# The r-centroid approximation and its error

## Premises and the claim

**Lecturer:** Take a diatomic molecule of reduced mass $\mu$ and bond length $r$, in the Born–Oppenheimer approximation and without rotation. A prime marks the upper electronic state and a double prime the lower one; derivatives with respect to $r$ are written $f^{(n)}$. The vibrational states $|v'\rangle$ and $|v''\rangle$ are real, normalised bound eigenstates of

$$H'=\frac{p^2}{2\mu}+V'(r),\qquad H''=\frac{p^2}{2\mu}+V''(r),$$

where $p=-i\hbar\,\partial_r$. Their energies $E'$ and $E''$ are counted from a common zero, so the band $(v',v'')$ has the photon energy $h\nu=E'-E''$. The wavefunctions vanish at both ends of the range of $r$, and I assume that all integrals below converge. For a real electronic transition moment $R_e(r)$, the band moment and the overlap are

$$M=\langle v'|R_e|v''\rangle,\qquad S=\langle v'|v''\rangle .$$

**Student:** If $R_e$ is constant, then $M=R_eS$, and $M^2$ is proportional to the Franck–Condon factor $S^2$. But if $R_e$ falls steeply across the wavefunctions, what allows you to pull it out of the integral?

**Lecturer:** I pull it out at a bond length that depends on the band, and I compute the error. For $S\neq0$ define

$$\overline{f}=\frac{\langle v'|f|v''\rangle}{S},\qquad m_n=\overline{(r-\bar r)^n}.$$

The length $\bar r$ is the r-centroid. By construction $m_1=0$ and $m_2=\overline{r^2}-\bar r^{\,2}$. The first claim is

$$M=S\left[R_e(\bar r)+\tfrac12R_e^{(2)}(\bar r)\,m_2+\dots\right].\tag{1}$$

The first term is the r-centroid approximation, and the second is its leading error. The second claim ties the centroid to the difference potential $\Delta V=V'-V''$:

$$h\nu=\Delta V(\bar r)+\tfrac12\Delta V^{(2)}(\bar r)\,m_2+\dots\tag{2}$$

The third concerns two oscillators of equal angular frequency $\omega$, with $r$ running over the whole real line:

$$V'=T+\tfrac12\mu\omega^2(r-r_e')^2,\qquad V''=\tfrac12\mu\omega^2(r-r_e'')^2 .$$

Here $T$ is the energy between the two minima. Write $d=r_e'-r_e''\neq0$, $r_m=(r_e'+r_e'')/2$, $\Delta v=v'-v''$ and $\ell^2=\hbar/(\mu\omega)$. Then

$$\bar r=r_m-\frac{\hbar\,\Delta v}{\mu\omega d}=r_m-\frac{\ell^2}{d}\,\Delta v .\tag{3}$$

## First route: Taylor's theorem and the Schrödinger equation

**Student:** Your definition of $\bar r$ looks arbitrary. Why should I not expand about an equilibrium length?

**Lecturer:** Expand about any length $r_0$ and integrate term by term:

$$M=S\,R_e(r_0)+S\,R_e^{(1)}(r_0)\,(\bar r-r_0)+\dots$$

The choice $r_0=\bar r$ removes the linear term whatever the slope. Now let $R_e$ have three continuous derivatives on an interval $J$ that contains both $\bar r$ and the range of $r$. Taylor's theorem about $\bar r$, multiplied by $\psi_{v'}\psi_{v''}$ and integrated, gives

$$M=S\,R_e(\bar r)+\tfrac12S\,R_e^{(2)}(\bar r)\,m_2+\rho,\tag{4}$$

$$\rho=\frac16\int\psi_{v'}\psi_{v''}\,R_e^{(3)}(\xi)\,(r-\bar r)^3\,dr,$$

where $\xi$ depends on $r$ and lies between $r$ and $\bar r$. This is (1) with its remainder. For a linear $R_e$ both corrections vanish, so the approximation is exact however steep the line is. For a quadratic $R_e$ the remainder vanishes, and the $m_2$ term is the whole error.

**Student:** For any other function you have two corrections. In what sense does one of them lead?

**Lecturer:** If $|R_e^{(3)}|\le K$ throughout $J$, then

$$|\rho|\le\frac K6\int|\psi_{v'}\psi_{v''}|\,|r-\bar r|^3\,dr .$$

Hold the two states fixed and put $R_e=f\big(\beta(r-\bar r)\big)$, where $f$ is a fixed function with a bounded third derivative. The $m_2$ term is then proportional to $\beta^2$, and the bound on $\rho$ to $\beta^3$. As $\beta\to0$ the $m_2$ term leads, provided its coefficient is not zero.

**Student:** Then $m_2$ is a variance, and a convex $R_e$ makes $M/S$ larger than $R_e(\bar r)$.

**Lecturer:** That follows if the weight $\psi_{v'}\psi_{v''}/S$ is nowhere negative, as for two nodeless states. The weight integrates to one, but it changes sign at each node that the two functions do not share. Hence $m_2$ need not be positive, and $\bar r$ need not lie where the wavefunctions are large.

**Student:** So far you have not used the fact that these are eigenstates. Where does the photon energy enter?

**Lecturer:** Both Hamiltonians are Hermitian. Let $H'$ act to the left and $H''$ to the right in $\langle v'|H'-H''|v''\rangle$. The kinetic operators are the same and cancel in the difference, so

$$(E'-E'')\,\langle v'|v''\rangle=\langle v'|V'-V''|v''\rangle .\tag{5}$$

Division by $S$ gives $h\nu=\overline{\Delta V}$. If $\Delta V$ has three continuous derivatives on $J$, (4) applies with $\Delta V$ in place of $R_e$, and the result is (2). Its first term is the condition $V'(\bar r)-V''(\bar r)\approx h\nu$, or equivalently

$$E'-V'(\bar r)\approx E''-V''(\bar r).$$

To that order the two local kinetic energies are equal at the centroid.

**Student:** You have replaced the average of a function by the function of the average. Show me a case where that makes a difference.

**Lecturer:** Take the $(0,0)$ band of two oscillators with different frequencies $\omega'$ and $\omega''$. The product of the two ground states is a single Gaussian, and completing the square gives

$$\bar r=\frac{\omega'r_e'+\omega''r_e''}{\omega'+\omega''},\qquad m_2=\frac{\hbar}{\mu(\omega'+\omega'')}.$$

Here $\omega'(\bar r-r_e')=-\omega''(\bar r-r_e'')$, so the two parabolic terms cancel and $\Delta V(\bar r)=T$. The photon energy, however, is $T+\tfrac12\hbar(\omega'-\omega'')$. The curvature term of (2) supplies the difference:

$$\tfrac12\mu\left({\omega'}^2-{\omega''}^2\right)\frac{\hbar}{\mu(\omega'+\omega'')}=\tfrac12\hbar(\omega'-\omega'').$$

In this band the simple condition misses by the difference of the zero-point energies.

**Student:** With equal frequencies that term disappears, because the $r^2$ terms of the potentials cancel:

$$\Delta V=T-\mu\omega^2d\,(r-r_m).\tag{6}$$

**Lecturer:** Yes, and since (6) is linear, $h\nu=\Delta V(\bar r)$ holds without remainder in every band with $S\ne0$. Insert $h\nu=T+\hbar\omega\,\Delta v$. Then $\hbar\omega\,\Delta v=-\mu\omega^2d\,(\bar r-r_m)$, which is (3).

**Student:** But (3) diverges as $d\to0$ when $\Delta v\neq0$. How can a smaller displacement move the centroid farther away?

**Lecturer:** At $d=0$ the two sets of wavefunctions coincide, and states with different quantum numbers are orthogonal. The denominator $S$ of the centroid therefore tends to zero. The centroid is a ratio of two integrals, and nothing confines that ratio to the well.

**Student:** The error in (1) still contains $m_2$. Can this route find it?

**Lecturer:** Apply the same idea to the square. Put $A=H'-E'$ and $B=H''-E''$, so that $\langle v'|A=0$ and $B|v''\rangle=0$. Their difference is $W=A-B=\Delta V-h\nu$. Of the four terms in $W^2=A^2-AB-BA+B^2$, three have a vanishing matrix element, and

$$\langle v'|W^2|v''\rangle=-\langle v'|BA|v''\rangle=\langle v'|[A,B]|v''\rangle .$$

The last step adds the vanishing element of $AB$. Since $W$ commutes with the potentials, $[A,B]=[W,B]=[W,p^2/2\mu]$. For equal frequencies $W=-\mu\omega^2d\,(r-\bar r)$, and $[r,p^2/2\mu]=(\hbar^2/\mu)\,\partial_r$. Therefore

$$(\mu\omega^2d)^2\,S\,m_2=-\hbar^2\omega^2d\,\langle v'|\partial_r|v''\rangle .$$

Hold $r_e''$ fixed. The upper wavefunction depends on $d$ through $r-r_e''-d$, so one integration by parts gives $\partial S/\partial d=\langle v'|\partial_r|v''\rangle$. The result is

$$m_2=-\frac{\ell^4}{d}\,\frac1S\frac{\partial S}{\partial d}.\tag{7}$$

For these oscillators the $m_2$ term of the error is thus fixed by the curvature of $R_e$ and by the sensitivity of the overlap to the displacement.

## Second route: ladder operators and a generating function

**Student:** All of that rests on expanding $R_e$ under the integral and on the identity (5). Can you reach the result with neither?

**Lecturer:** For the equal-frequency oscillators I can do the integral first. The object to compute is

$$G(t)=\langle v'|e^{t(r-r_m)}|v''\rangle ,$$

which is the band moment of an exponential $R_e$. Let $b$ and $b^\dagger$ be the ladder operators of the lower oscillator, with $[b,b^\dagger]=1$ and $r-r_e''=\ell(b+b^\dagger)/\sqrt2$. Write its number states as $|j)$, with phases fixed by $b|j)=\sqrt j\,|j-1)$. The upper states are the same states translated by $d$:

$$|v''\rangle=|v''),\qquad|v'\rangle=e^{\alpha(b^\dagger-b)}|v'),\qquad\alpha=\frac{d}{\sqrt2\,\ell}.$$

Set $s=t\ell/\sqrt2$ and $y=\alpha^2$. Then $t(r-r_m)=s(b+b^\dagger)-s\alpha$, and

$$G=e^{-s\alpha}\,(v'|\,e^{\alpha(b-b^\dagger)}\,e^{s(b+b^\dagger)}\,|v'').$$

**Student:** Those two exponents do not commute, so you cannot just add them.

**Lecturer:** Their commutator is the number $2s\alpha$. When $[X,Y]$ is a number, the Baker–Campbell–Hausdorff formula reads $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. The extra factor $e^{s\alpha}$ cancels the prefactor and leaves the exponent $(s-\alpha)b^\dagger+(s+\alpha)b$. A second use of the formula puts the lowering operators on the right:

$$G=e^{(s^2-y)/2}\,(v'|\,e^{(s-\alpha)b^\dagger}\,e^{(s+\alpha)b}\,|v'').$$

Each exponential now lowers the state next to it, so its series terminates. Let $n$ be the smaller of $v'$ and $v''$. Summing over the number state $|i)$ that both sides reach gives

$$G=e^{(s^2-y)/2}\sum_{i=0}^{n}\frac{\sqrt{v'!\,v''!}\;(s-\alpha)^{v'-i}(s+\alpha)^{v''-i}}{i!\,(v'-i)!\,(v''-i)!}.$$

Put $k=|\Delta v|$, with $\sigma=1$ for $v'\ge v''$ and $\sigma=-1$ otherwise. Take out the factor $(s-\sigma\alpha)^k$ and change the index to $j=n-i$. What remains is a polynomial in $(s-\alpha)(s+\alpha)=s^2-y$, proportional to the associated Laguerre polynomial

$$L(u)\equiv L_n^k(u)=\sum_{j=0}^n\frac{(n+k)!\,(-u)^j}{(n-j)!\,(k+j)!\,j!}$$

at $u=y-s^2$. Hence

$$G(t)=\sqrt{\frac{n!}{(n+k)!}}\;(s-\sigma\alpha)^k\,e^{(s^2-y)/2}\,L(y-s^2).\tag{8}$$

**Student:** Setting $t=0$ gives the overlap $S$. But I see no centroid in (8).

**Lecturer:** Divide by $S$ and abbreviate $z=-\sigma s/\alpha=-\sigma t\ell^2/d$:

$$\frac{G(t)}{S}=(1+z)^k\,e^{s^2/2}\,\frac{L(y-s^2)}{L(y)}.\tag{9}$$

By the definition of $G$, the slope of this ratio at $t=0$ is $\bar r-r_m$. The last two factors are even in $t$, so the term linear in $t$ is $kz=-t\,\Delta v\,\ell^2/d$. That is (3) again. Substituting it into the difference of the two parabolas, (6), gives $\Delta V(\bar r)=T+\hbar\omega\,\Delta v=h\nu$. The energy condition, from which the first route deduced (3), comes out here as a consequence.

**Student:** And the approximation itself, with its error?

**Lecturer:** Let $R_e=R_0\,e^{t(r-r_m)}$. Then $M=R_0G(t)$ and $R_e(\bar r)=R_0e^{kz}$, so the ratio of the full moment to its centroid estimate is

$$Q(t)=\frac{M}{S\,R_e(\bar r)}=\left[(1+z)e^{-z}\right]^k e^{s^2/2}\,\frac{L(y-s^2)}{L(y)}.\tag{10}$$

The first factor expands as $1-\tfrac12kz^2+\tfrac13kz^3+\dots$, and the other two together as $1+s^2(\tfrac12-L_y/L)+\dots$, where $L_y=dL/dy$. With $s^2=t^2\ell^2/2$ and $z^2=t^2\ell^2/(2y)$,

$$Q=1+\tfrac12m_2t^2+\tfrac16m_3t^3+O(t^4),$$

$$m_2=\ell^2\left[\frac12-\frac{k}{2y}-\frac{L_y(y)}{L(y)}\right],\qquad m_3=-\frac{2\ell^6}{d^3}\,\Delta v .\tag{11}$$

These coefficients are the moments defined earlier, because $Q$ is the average $\overline{e^{t(r-\bar r)}}$. For the exponential, $t^2R_e=R_e^{(2)}$ and $t^3R_e=R_e^{(3)}$. Multiplying the series by $S\,R_e(\bar r)$ therefore gives (1), together with its next term $\tfrac16S\,R_e^{(3)}(\bar r)\,m_3$.

**Student:** You have proved it for one function.

**Lecturer:** Both sides of (1) are linear in $R_e$, and the moments do not depend on $t$. The result thus extends to finite sums of exponentials. Differentiating with respect to $t$ at $t=0$ produces the powers of $r-r_m$, so it extends to polynomials as well. For a linear $R_e$ the series stops at its first term. Moreover, (10) is an entire function of $t$, so the series converges for any steepness.

**Student:** Then (7) and (11) have to agree, and they do not look alike.

**Lecturer:** From (8), $\ln|S|=k\ln|d|-y/2+\ln|L(y)|$ plus a constant, and $\partial y/\partial d=d/\ell^2$. So (7) becomes

$$m_2=-\frac{\ell^4}{d}\left[\frac kd+\frac d{\ell^2}\left(\frac{L_y}{L}-\frac12\right)\right],$$

which is (11), since $\ell^2/d^2=1/(2y)$.

## A model with a steeply falling moment

**Student:** What do these errors amount to for a light emitter, such as a hydride radical in a process plasma?

**Lecturer:** Take a model of an OH A–X system, with A the upper state and X the lower, and with atomic masses of 15.995 amu and 1.008 amu. The other parameters are assumed, so the results belong to the model and are not those of the real radical. Both states are harmonic, with an assumed wavenumber $\omega/(2\pi c)$ of 3000 cm⁻¹. The assumed equilibrium lengths are 1.05 Å in the upper state and 1.00 Å in the lower. The moment is $R_e=R_0e^{-\beta(r-r_m)}$, with an assumed $\beta$ of 2 Å⁻¹.

These give $\ell$ = 0.109 Å and $y$ = 0.105. Equation (3) moves the centroid inward by $\ell^2/d$ = 0.237 Å for each unit of $\Delta v$.

Put $t=-\beta$ and define the relative error $\varepsilon=Q-1$ from (10). Its second- and third-order terms are $\varepsilon_2=\beta^2m_2/2$ and $\varepsilon_3=-\beta^3m_3/6$. For comparison, $\varepsilon_C=M/[S\,R_e(r_m)]-1$, from (9), is the corresponding error of the Condon approximation, in which $R_e$ is frozen at $r_m$.

| $(v',v'')$ | $\bar r$ (Å) | $m_2$ (Å²) | $\varepsilon_C$ (%) | $\varepsilon$ (%) | $\varepsilon_2$ (%) | $\varepsilon_2+\varepsilon_3$ (%) |
|---|---|---|---|---|---|---|
| (0,0) | 1.025 | 0.0059 | 1.19 | 1.19 | 1.19 | 1.19 |
| (1,1) | 1.025 | 0.0192 | 3.87 | 3.87 | 3.84 | 3.84 |
| (1,0) | 0.788 | -0.0503 | 49.2 | -7.2 | -10.1 | -6.5 |
| (0,1) | 1.262 | -0.0503 | -46.8 | -14.5 | -10.1 | -13.6 |
| (0,2) | 1.499 | -0.1064 | -72.0 | -27.8 | -21.3 | -28.4 |

In the two diagonal bands $\bar r=r_m$, so the two approximations coincide. In the three other bands the centroid reduces the magnitude of the error, and adding $\varepsilon_3$ brings the estimate closer to $\varepsilon$. In those three, $m_2$ and $\varepsilon$ are negative although the exponential is convex.

**Student:** The product $\beta\ell$ is the same in every band, 0.218. Why are the off-diagonal errors larger?

**Lecturer:** There is a second parameter, $\zeta=\beta\ell^2/d$, the change of $\ln R_e$ between the centroids of neighbouring values of $\Delta v$. From (11),

$$\varepsilon_2=\frac{\beta^2\ell^2}{2}\left(\frac12-\frac{L_y}{L}\right)-\frac{k\zeta^2}{2},\qquad\varepsilon_3=\frac{\Delta v\,\zeta^3}{3}.$$

The parameter $\zeta$ exceeds $\beta\ell$ when $0<d<\ell$, as here, where $\zeta$ = 0.474. It drops out of the diagonal bands. The bands $(1,0)$ and $(0,1)$ share the same $\varepsilon_2$, and their errors first differ through the sign of $\varepsilon_3$.

The error carries into the ratio of squared moments of $(0,1)$ and $(0,0)$. The Franck–Condon factors give $y$ = 0.105. The centroid approximation gives $y\,e^{-2\zeta}$ = 0.0409, and the full expression (8) gives $y(1-\zeta)^2$ = 0.0292.

**Student:** The $(0,1)$ centroid troubles me. The outer turning points are $r_e'+\ell$ = 1.159 Å and $r_e''+\sqrt3\,\ell$ = 1.189 Å, and it lies beyond both.

**Lecturer:** Then the two local kinetic energies there are equal and negative. Neither derivation required them to be positive, so $\bar r$ need not be a length that a classical vibration reaches.

**Student:** Can the approximation miss a band altogether?

**Lecturer:** It can miss in either direction. For $v'<v''$ we have $z=-\zeta$, so (9) makes $M$ vanish at $\zeta=1$, while $S\,R_e(\bar r)$ does not. In the model this requires $\beta=d/\ell^2$ = 4.22 Å⁻¹.

The full moment of the $(0,1)$ band falls through zero at this steepness, while the centroid estimate, which starts with the same slope, stays positive. The curves show $M/(SR_0)$ against $\beta$ at fixed $\ell$ = 0.109 Å and $d$ = 0.05 Å, so the Condon approximation is the constant 1. Adding $\varepsilon_2$ and then $\varepsilon_3$ brings the centroid estimate successively closer to the full moment.

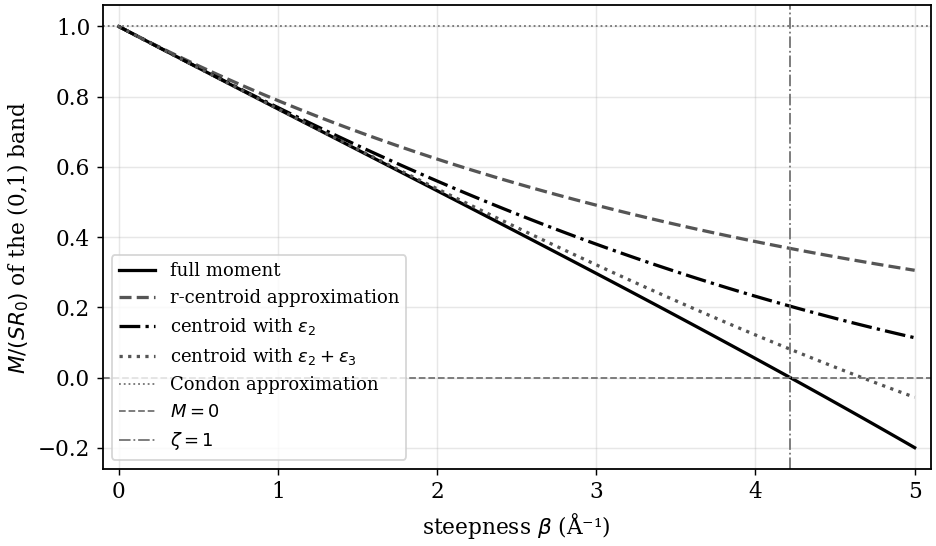

Conversely, the $(1,1)$ band has $L(y)=1-y$. As $y\to1$ the overlap vanishes and takes the centroid estimate with it, but (8) gives $M\to R_0\,s^2e^{(s^2-1)/2}$, which is not zero for $\beta\ne0$. The magnitudes of $m_2$ and $\varepsilon$ then grow without bound.

## What each route assumes

**Student:** The two routes agree for equal-frequency oscillators. Which premises does each need?

**Lecturer:** Both take Born–Oppenheimer states without rotation, a common reduced mass, convergent integrals and $S\neq0$. Neither takes large quantum numbers or classical motion.

The first route adds its premises in stages. Equation (4) needs three continuous derivatives of $R_e$ on an interval containing both $\bar r$ and the range of $r$, and puts no condition on the shape of the potentials. The bound on its remainder needs a bounded third derivative on that interval. Equation (5) needs eigenstates of Hermitian Hamiltonians with the same kinetic operator, and (2) needs three continuous derivatives of $\Delta V$ in addition. Equal-frequency parabolas enter last, in (3) and (7).

**Student:** Your exponential has no bounded third derivative on the whole line, so that bound does not cover the model.

**Lecturer:** Correct. Equation (4) still holds there, and the size of the error comes from the second route. That route assumes equal-frequency parabolas on the whole line from its first step, since it builds the upper states by translating the lower ones. It also takes $R_e$ to be a polynomial or a finite sum of exponentials. In return it gives the error to all orders in (10), and its formula (8) holds even at $S=0$. It cannot give the curvature term of (2), because its difference potential is linear.

**Student:** So the energy condition and the approximation for the moment have separate errors.

**Lecturer:** Yes, and both contain the same moment $m_2=\overline{r^2}-\bar r^{\,2}$. The second-order term in the error of $h\nu\approx V'(\bar r)-V''(\bar r)$ is $\tfrac12\Delta V^{(2)}(\bar r)\,m_2$, set by the curvature of the difference potential. The second-order term in the error of $M/S\approx R_e(\bar r)$ is $\tfrac12R_e^{(2)}(\bar r)\,m_2$, set by the curvature of the transition moment.